# Depth offset from the initial erosion-rate transient

## Statement

A sputter depth profile records a signal against sputter time $t$, with $t=0$ at the start of erosion. Let $z(t)$ be the thickness of original material removed by time $t$, so that $z(0)=0$, and let $v=dz/dt$ be the erosion rate. The rate relaxes from $v_0>0$ to $v_\infty>0$ with time constant $\tau>0$:

$$v(t)=v_\infty+(v_0-v_\infty)\,e^{-t/\tau},\qquad 0\le t\le T .$$

Erosion stops at time $T$, and the crater depth is taken as $Z=z(T)$. The linear depth scale calibrated on this crater is

$$z_{\rm lin}(t)=Z\,\frac{t}{T}.$$

Define the offset length and the scale error, with the sign convention "true minus linear":

$$s=(v_0-v_\infty)\,\tau,\qquad \Delta(t)=z(t)-z_{\rm lin}(t).$$

**Result.** If the exponential law is continued to long times, the true depth approaches a shifted straight line,

$$z(t)-v_\infty t\;\to\; s\qquad (t\to\infty).$$

For a crater of finite duration the scale error is

$$\Delta(t)=s\left[1-\frac tT-e^{-t/\tau}+\frac tT\,e^{-T/\tau}\right],$$

and once the transient is over,

$$\Delta(t)\simeq s\left(1-\frac tT\right).$$

The last form drops a remainder that is bounded by

$$\left|\Delta(t)-s\left(1-\frac tT\right)\right|\le |s|\,e^{-t/\tau}.$$

For $v_0>v_\infty$ the linear scale places a feature inside the crater too shallow; for $v_0<v_\infty$ it places it too deep. The error vanishes at the original surface and at the crater floor.

## Use on a shallow boron profile

Consider a model of a boron implant in silicon, profiled with O$_2^+$ at 500 eV and normal incidence. The assumed erosion parameters are $v_0=$ 0.05 nm/s, $v_\infty=$ 0.02 nm/s and $\tau=$ 25 s. The crater is stopped at $T=$ 2400 s. The boron maximum is recorded at 200 s, and a chosen lower concentration on the falling side at 600 s. The depths below belong to this model.

The offset is $s=$ 0.750 nm and the crater depth is $Z=$ 48.8 nm. The table compares the two scales, with an early time of 50 s added.

| $t$ (s) | $z$ (nm) | $z_{\rm lin}$ (nm) | $\Delta$, full (nm) | $s(1-t/T)$ (nm) |
|---|---|---|---|---|
| 50 | 1.65 | 1.02 | 0.633 | 0.734 |
| 200 | 4.75 | 4.06 | 0.687 | 0.688 |
| 600 | 12.7 | 12.2 | 0.562 | 0.562 |

At the boron maximum, the bound on the dropped remainder is 2.52 × 10⁻⁴ nm.

The full scale error $\Delta(t)$ is compared with its late form $s(1-t/T)$ over the first 600 s of the crater, for $v_0=$ 0.05 nm/s, $v_\infty=$ 0.02 nm/s, $\tau=$ 25 s and $T=$ 2400 s. The full error rises from zero, whereas the late form starts at $s$. The two curves merge before the boron maximum and then fall together.

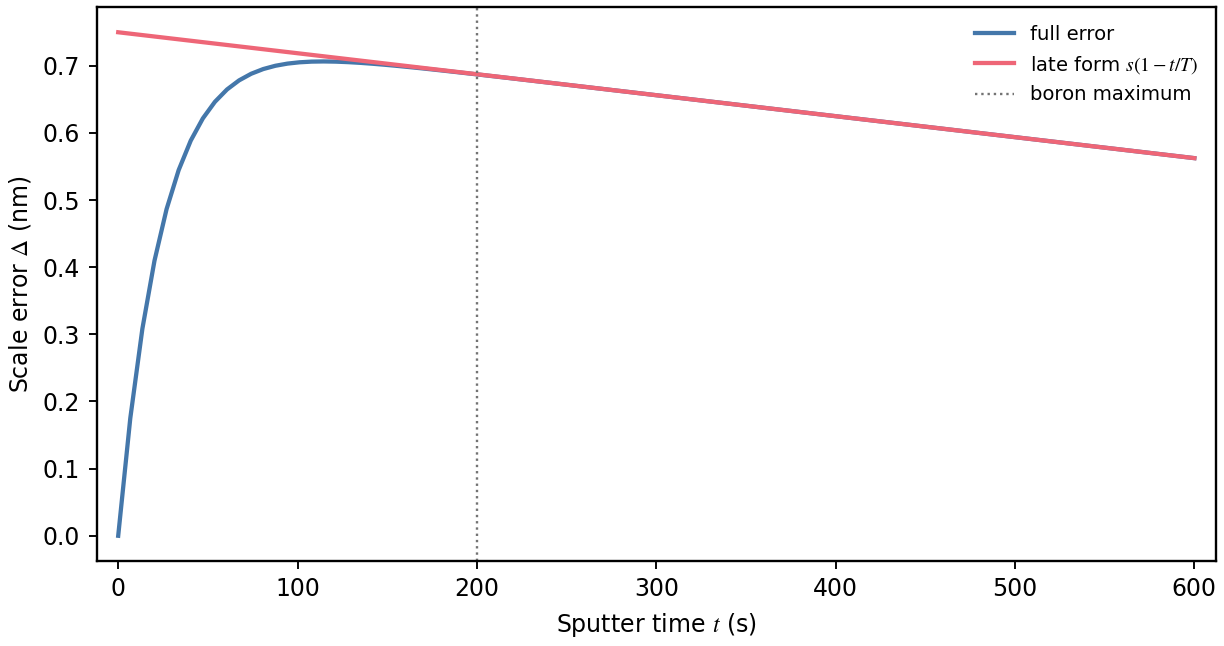

Since $t/T=z_{\rm lin}/Z$, the late-time correction can be applied directly to a plotted depth:

$$z\simeq z_{\rm lin}+s\left(1-\frac{z_{\rm lin}}{Z}\right).$$

Subtracting this relation for two late features gives their true spacing,

$$\delta z\simeq\left(1-\frac sZ\right)\delta z_{\rm lin}.$$

The transient therefore shifts late features and also rescales the distances between them. Between the boron maximum and the chosen lower concentration, the linear scale gives 8.12 nm and the true spacing is 8.00 nm.

## First derivation: integrate the rate

Integrate the rate from the start of erosion:

$$z(t)=\int_0^t\left[v_\infty+(v_0-v_\infty)e^{-u/\tau}\right]du
=v_\infty t+(v_0-v_\infty)\tau\left(1-e^{-t/\tau}\right).$$

With the definition of $s$,

$$z(t)=v_\infty t+s\left(1-e^{-t/\tau}\right).$$

Letting $t\to\infty$ in $z(t)-v_\infty t$ gives $s$, which is the late offset.

For the finite crater, set $t=T$:

$$Z=v_\infty T+s\left(1-e^{-T/\tau}\right).$$

The calibrated scale is therefore

$$z_{\rm lin}(t)=v_\infty t+s\,\frac tT\left(1-e^{-T/\tau}\right).$$

Subtraction cancels $v_\infty t$:

$$\Delta(t)=s\left[1-e^{-t/\tau}-\frac tT\left(1-e^{-T/\tau}\right)\right],$$

which is the stated full error after the terms are rearranged.

The difference from the late form is

$$s\left(1-\frac tT\right)-\Delta(t)=s\left[e^{-t/\tau}-\frac tT e^{-T/\tau}\right].$$

For $0\le t\le T$, both $t/T\le1$ and $e^{-T/\tau}\le e^{-t/\tau}$ hold. The bracket thus lies between zero and $e^{-t/\tau}$, which proves the bound. $\square$

## Second derivation: a boundary-value problem

This route works with the change of the rate instead of the integral of the rate. It starts from the fact that the true and linear scales agree at both ends of the crater:

$$\Delta(0)=0,\qquad \Delta(T)=0.$$

The linear scale has zero second derivative. Hence

$$\Delta''(t)=v'(t)=-f(t),\qquad
f(t)=\frac{v_0-v_\infty}{\tau}e^{-t/\tau}=\frac{s}{\tau^2}e^{-t/\tau}.$$

**Solution by a Green function.** Define

$$G(t,u)=\begin{cases}u\,(1-t/T),&u\le t,\\ t\,(1-u/T),&u\ge t.\end{cases}$$

The candidate solution $E(t)=\int_0^T G(t,u)f(u)\,du$ is

$$E(t)=\left(1-\frac tT\right)\int_0^t u f(u)\,du
+t\int_t^T\left(1-\frac uT\right)f(u)\,du .$$

It vanishes at $t=0$ and $t=T$. In its first derivative the two endpoint terms cancel, leaving

$$E'(t)=-\frac1T\int_0^t u f(u)\,du+\int_t^T\left(1-\frac uT\right)f(u)\,du .$$

A second differentiation gives

$$E''(t)=-\frac tT f(t)-\left(1-\frac tT\right)f(t)=-f(t).$$

The difference $\Delta-E$ has zero second derivative, so it is a linear function. It vanishes at both ends and is therefore zero throughout. Thus $\Delta=E$.

**Evaluation.** Integration by parts gives the two required integrals:

$$\int_0^t u e^{-u/\tau}du=\tau^2\left[1-\left(1+\frac t\tau\right)e^{-t/\tau}\right],$$

$$\int_t^T\left(1-\frac uT\right)e^{-u/\tau}du
=\tau\left(1-\frac tT\right)e^{-t/\tau}
-\frac{\tau^2}{T}\left(e^{-t/\tau}-e^{-T/\tau}\right).$$

Insert them with the prefactor $s/\tau^2$. The terms proportional to $(t/\tau)e^{-t/\tau}$ cancel:

$$\Delta(t)=s\left[\left(1-\frac tT\right)\left(1-e^{-t/\tau}\right)
-\frac tT\left(e^{-t/\tau}-e^{-T/\tau}\right)\right].$$

Expanding the product gives

$$\Delta(t)=s\left[1-\frac tT-e^{-t/\tau}+\frac tT e^{-T/\tau}\right].$$

At fixed $t/T$ between 0 and 1, both exponentials vanish as $T/\tau\to\infty$, leaving $s(1-t/T)$.

**The late offset.** Now continue the exponential law to all times and let $T\to\infty$ at fixed $t$. The mean rate $z(T)/T$ tends to $v_\infty$, because $v(t)$ does. Hence $z_{\rm lin}(t)\to v_\infty t$, while $G(t,u)\to\min(t,u)$. Since $0\le G\le t$ and $f$ is integrable, dominated convergence gives

$$z(t)-v_\infty t=\int_0^\infty\min(t,u)\,f(u)\,du.$$

As $t\to\infty$, the integrand is bounded in magnitude by $u|f(u)|$, which is integrable. Therefore

$$z(t)-v_\infty t\;\to\;\int_0^\infty u f(u)\,du
=\frac{s}{\tau^2}\,\tau^2=s.$$

The offset is thus the first time moment of the rate decrease. $\square$

## Largest error

The second derivation also fixes the sign: $G>0$ inside the crater, so $\Delta$ has the sign of $s$ there. For $s\ne0$, its magnitude has a single maximum, because $\Delta/s$ is strictly concave and vanishes at both ends. Set

$$q=\frac{\tau}{T}\left(1-e^{-T/\tau}\right),\qquad
\frac{\Delta(t)}s=1-e^{-t/\tau}-q\,\frac t\tau .$$

The derivative vanishes when $e^{-t/\tau}=q$, hence at

$$t_*=-\tau\ln q,\qquad
|\Delta(t_*)|=|s|\left(1-q+q\ln q\right).$$

In the boron model the largest error is 0.707 nm, reached at 114 s.

## What each route assumes

**Both routes** assume that

- the exponential rate law holds from the start of erosion to $T$, and to all times for the limiting offset;
- the crater depth equals the removed thickness $z(T)$;
- the signal recorded at $t$ is assigned to the original depth $z(t)$.

**The first route** uses the initial condition $z(0)=0$ and the integral of the rate. It constructs both depth scales from $v_0$, $v_\infty$ and $\tau$ before subtracting them.

**The second route** uses a differentiable rate and the agreement of the two scales at $t=0$ and $t=T$. For the finite crater it needs the rate change $v'(t)$, but not $v_\infty$ separately. Its limiting offset also uses a mean rate that approaches $v_\infty$ and a finite first moment of $|v'|$; the exponential law meets both conditions.